# Composition pulling in coherent III–V films

A vapour that would deposit a relaxed alloy of composition $x_0$ deposits a coherent film of another composition, because misfit strain changes the free energy of exchanging one cation for the other. The problems below derive this shift to first order and apply it to a model of Ga$_x$In$_{1-x}$As on InP.

**Conventions.** Molar quantities refer to one mole of formula units, hence to one mole of cation sites. The unstrained alloy has molar free energy $g(x)$, and primes denote derivatives with respect to $x$ at fixed temperature. The substrate has lattice parameter $a_s$, and the unstrained alloy matches it at $x=x_s$. The relative lattice slope is $\eta=a_s^{-1}\,da/dx$. Tensile strain is positive.

**Premises.** The film is uniform, flat and thin on a rigid (001) substrate. It is coherent, has a stress-free top surface and obeys linear elasticity. Surface energies are left out of the free energy. The film exchanges cations reversibly with a vapour of fixed composition.

## Problem 1: Energy of a coherent film

A cubic film has elastic constants $C_{11}>0$ and $C_{12}$ and equal in-plane strains $\varepsilon$ along [100] and [010]. Find its elastic energy density, and then its molar elastic energy as a function of composition.

**Solution.** There are no shear strains in the cubic axes. With normal strain $\varepsilon_z$ the energy density is

$$u=\tfrac12 C_{11}(2\varepsilon^2+\varepsilon_z^2)+C_{12}(\varepsilon^2+2\varepsilon\varepsilon_z).$$

The free surface requires $\partial u/\partial\varepsilon_z=C_{11}\varepsilon_z+2C_{12}\varepsilon=0$, so $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$. Substitution gives

$$u=Y\varepsilon^2,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

This definition of $Y$ contains no separate factor $\tfrac12$ in the energy.

Near the matched composition, $a(x)=a_s[1+\eta(x-x_s)]$. The film must be stretched by $a_s-a(x)$, so to first order $\varepsilon=-\eta(x-x_s)$. With molar volume $V$, the molar elastic energy is

$$w(x)=VY\eta^2(x-x_s)^2=\tfrac12K(x-x_s)^2,\qquad K=2VY\eta^2.$$

Here $V$, $Y$ and $\eta$ are taken as constants. The quantity $K$ is the elastic contribution to the molar curvature.

## Problem 2: Equilibrium with the vapour

Let $\Delta\mu=\mu_{\rm Ga}-\mu_{\rm In}$ be the exchange chemical potential in the vapour. Find the conditions that fix the relaxed composition $x_0$ and the coherent composition $x$ at the same $\Delta\mu$.

**Solution.** At a fixed number of cation sites, raising the composition by $dx$ takes $dx$ moles of Ga from the vapour and returns $dx$ moles of In. The arsenic content of the film is unchanged. With $f=g+w$, the total free energy changes by

$$dG=[f'(x)-\Delta\mu]\,dx.$$

Equilibrium therefore requires $f'(x)=\Delta\mu$. For the relaxed alloy $w=0$, and the condition becomes $g'(x_0)=\Delta\mu$. Eliminating $\Delta\mu$ gives

$$g'(x)+K(x-x_s)=g'(x_0).$$

The relaxed alloy is locally stable if $g''(x_0)>0$. The coherent film is locally stable if $g''(x)+K>0$.

## Problem 3: The linear law

Take $g''(x_0)>0$. Expand the shift $\delta x=x-x_0$ in powers of $\Delta=x_0-x_s$, first to linear and then to quadratic order.

**Solution.** Since $x-x_s=\Delta+\delta x$, the condition of Problem 2 reads

$$g'(x_0+\delta x)-g'(x_0)+K(\Delta+\delta x)=0.$$

At $\Delta=0$ it is solved by $\delta x=0$. The derivative of the left side with respect to $\delta x$ is then $g''(x_0)+K>0$, so a smooth solution continues from this point. Insert $\delta x=\alpha\Delta+\beta\Delta^2+\dots$ and collect powers, with derivatives of $g$ taken at $x_0$:

$$(g''+K)\alpha+K=0,\qquad (g''+K)\beta+\tfrac12g'''\alpha^2=0.$$

The first equation gives the linear law

$$\boxed{\delta x=-\frac{2VY\eta^2\,(x_0-x_s)}{g''(x_0)+2VY\eta^2}}$$

and the second gives

$$\beta=-\frac{g'''K^2}{2(g''+K)^3}.$$

The linear law can also be written as

$$x-x_s=\frac{g''(x_0)}{g''(x_0)+K}\,(x_0-x_s).$$

For $K>0$ the prefactor lies between 0 and 1. To first order the film composition thus lies between $x_s$ and $x_0$: the substrate pulls it towards lattice match. The sign of $\eta$ does not matter, because $\eta$ enters squared.

If $V$, $Y$ and $\eta$ vary smoothly with composition, $w$ changes at third order in $x-x_s$ and $w'$ at second order. The linear law then keeps its form, with these quantities evaluated at $x_s$. The expression for $\beta$ requires constant $K$.

## Problem 4: Pulling near a miscibility gap

For a regular solution with composition-independent interaction parameter $\Omega>0$, measured from the linear interpolation between the binaries,

$$g=RT[x\ln x+(1-x)\ln(1-x)]+\Omega x(1-x).$$

Find $g''$ and $g'''$. Then find how the pulling at $x_0=\tfrac12$ depends on temperature when $K$ and $\Omega$ are independent of temperature.

**Solution.** Differentiation gives

$$g''=\frac{RT}{x(1-x)}-2\Omega,\qquad g'''=\frac{RT(2x-1)}{x^2(1-x)^2}.$$

A linear term in $g$ from the pure binaries would change neither result. Since $x(1-x)\le\tfrac14$, the curvature satisfies $g''\ge4RT-2\Omega$, with equality at $x=\tfrac12$. It is positive at every composition if $T>T_c$, where $T_c=\Omega/(2R)$.

At $x_0=\tfrac12$ the curvature is $4R(T-T_c)$, and the linear law becomes

$$\frac{\delta x}{x_0-x_s}=-\frac{K}{4R(T-T_c)+K}.$$

As $T$ falls towards $T_c$ from above, this coefficient tends to $-1$. The chemical resistance to a composition change vanishes there, and the linear response brings the film to lattice match.

## Problem 5: A model of GaInAs on InP

A vapour at 900 K would deposit relaxed Ga$_x$In$_{1-x}$As with $x_0=$ 0.52; a second vapour at the same temperature would give $x_0=$ 0.42. Find the compositions of coherent films on InP. For the first case, find also the change in vapour ratio that restores the film composition to $x_0$.

Use a regular-solution model with these assumed parameters:

- matched composition $x_s=$ 0.47;
- substrate lattice parameter $a_s=$ 0.587 nm and slope $da/dx=$ −0.04 nm;
- elastic constants $C_{11}=$ 100 GPa and $C_{12}=$ 50 GPa;
- interaction parameter $\Omega=$ 10 kJ/mol.

The results belong to this model.

**Solution.** The zinc-blende cubic cell contains four formula units, so $V=N_Aa_s^3/4=$ 30.5 cm³/mol. The other elastic quantities are $Y=$ 100 GPa and $\eta=$ −0.0681. They give

$K=2VY\eta^2=$ 28.3 kJ/mol.

The model has $T_c=$ 601 K, which lies below the growth temperature. Hence $g'$ and $f'$ both increase steadily with $x$. Each runs from $-\infty$ to $+\infty$ over the composition range, so every $\Delta\mu$ fixes one relaxed and one coherent composition.

The table compares the linear law, the quadratic expansion and the numerical root of the equilibrium condition in Problem 2.

| Quantity | First vapour | Second vapour |
|---|---:|---:|
| Relaxed composition $x_0$ | 0.52 | 0.42 |
| $g''(x_0)$ in kJ/mol | 9.98 | 10.7 |
| $\delta x$, linear law | −0.03696 | 0.03626 |
| $\delta x$, quadratic expansion | −0.03704 | 0.03660 |
| $\delta x$, numerical root | −0.03699 | 0.03655 |
| Film composition, linear law | 0.4830 | 0.4563 |

The linear shifts agree with the roots within 2%. The two shifts have opposite signs, and both films move towards $x_s$.

How far from lattice match does the linear law remain a good guide? The plot shows the film composition against the relaxed composition $x_0$ at 900 K, with the elastic and interaction parameters of the model held fixed. Near $x_s$ the linear law follows the numerical root closely, but towards either end of the plotted range it underestimates the pull towards lattice match.

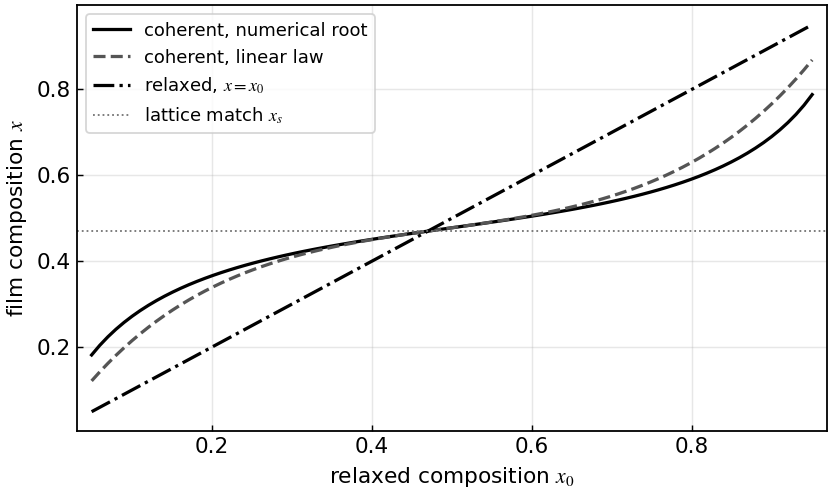

In the first case, a coherent film held at $x_0$ would have in-plane strain 0.341%. At the composition given by the linear law the strain is 0.0889%. The film keeps a fraction 0.261 of the original composition offset from $x_s$.

To restore the composition to $x_0$, the vapour must supply the additional exchange potential $K(x_0-x_s)$. Let the vapour be ideal, with one metal atom in each Ga or In species and fixed partial pressures of all ligands. Then $\Delta\mu$ equals a constant plus $RT\ln(p_{\rm Ga}/p_{\rm In})$, and the ratio must be multiplied by

$$\exp\!\left[\frac{K(x_0-x_s)}{RT}\right].$$

For the first vapour this factor is 1.21. It follows from the full equilibrium condition of the model, without linearising $g'$.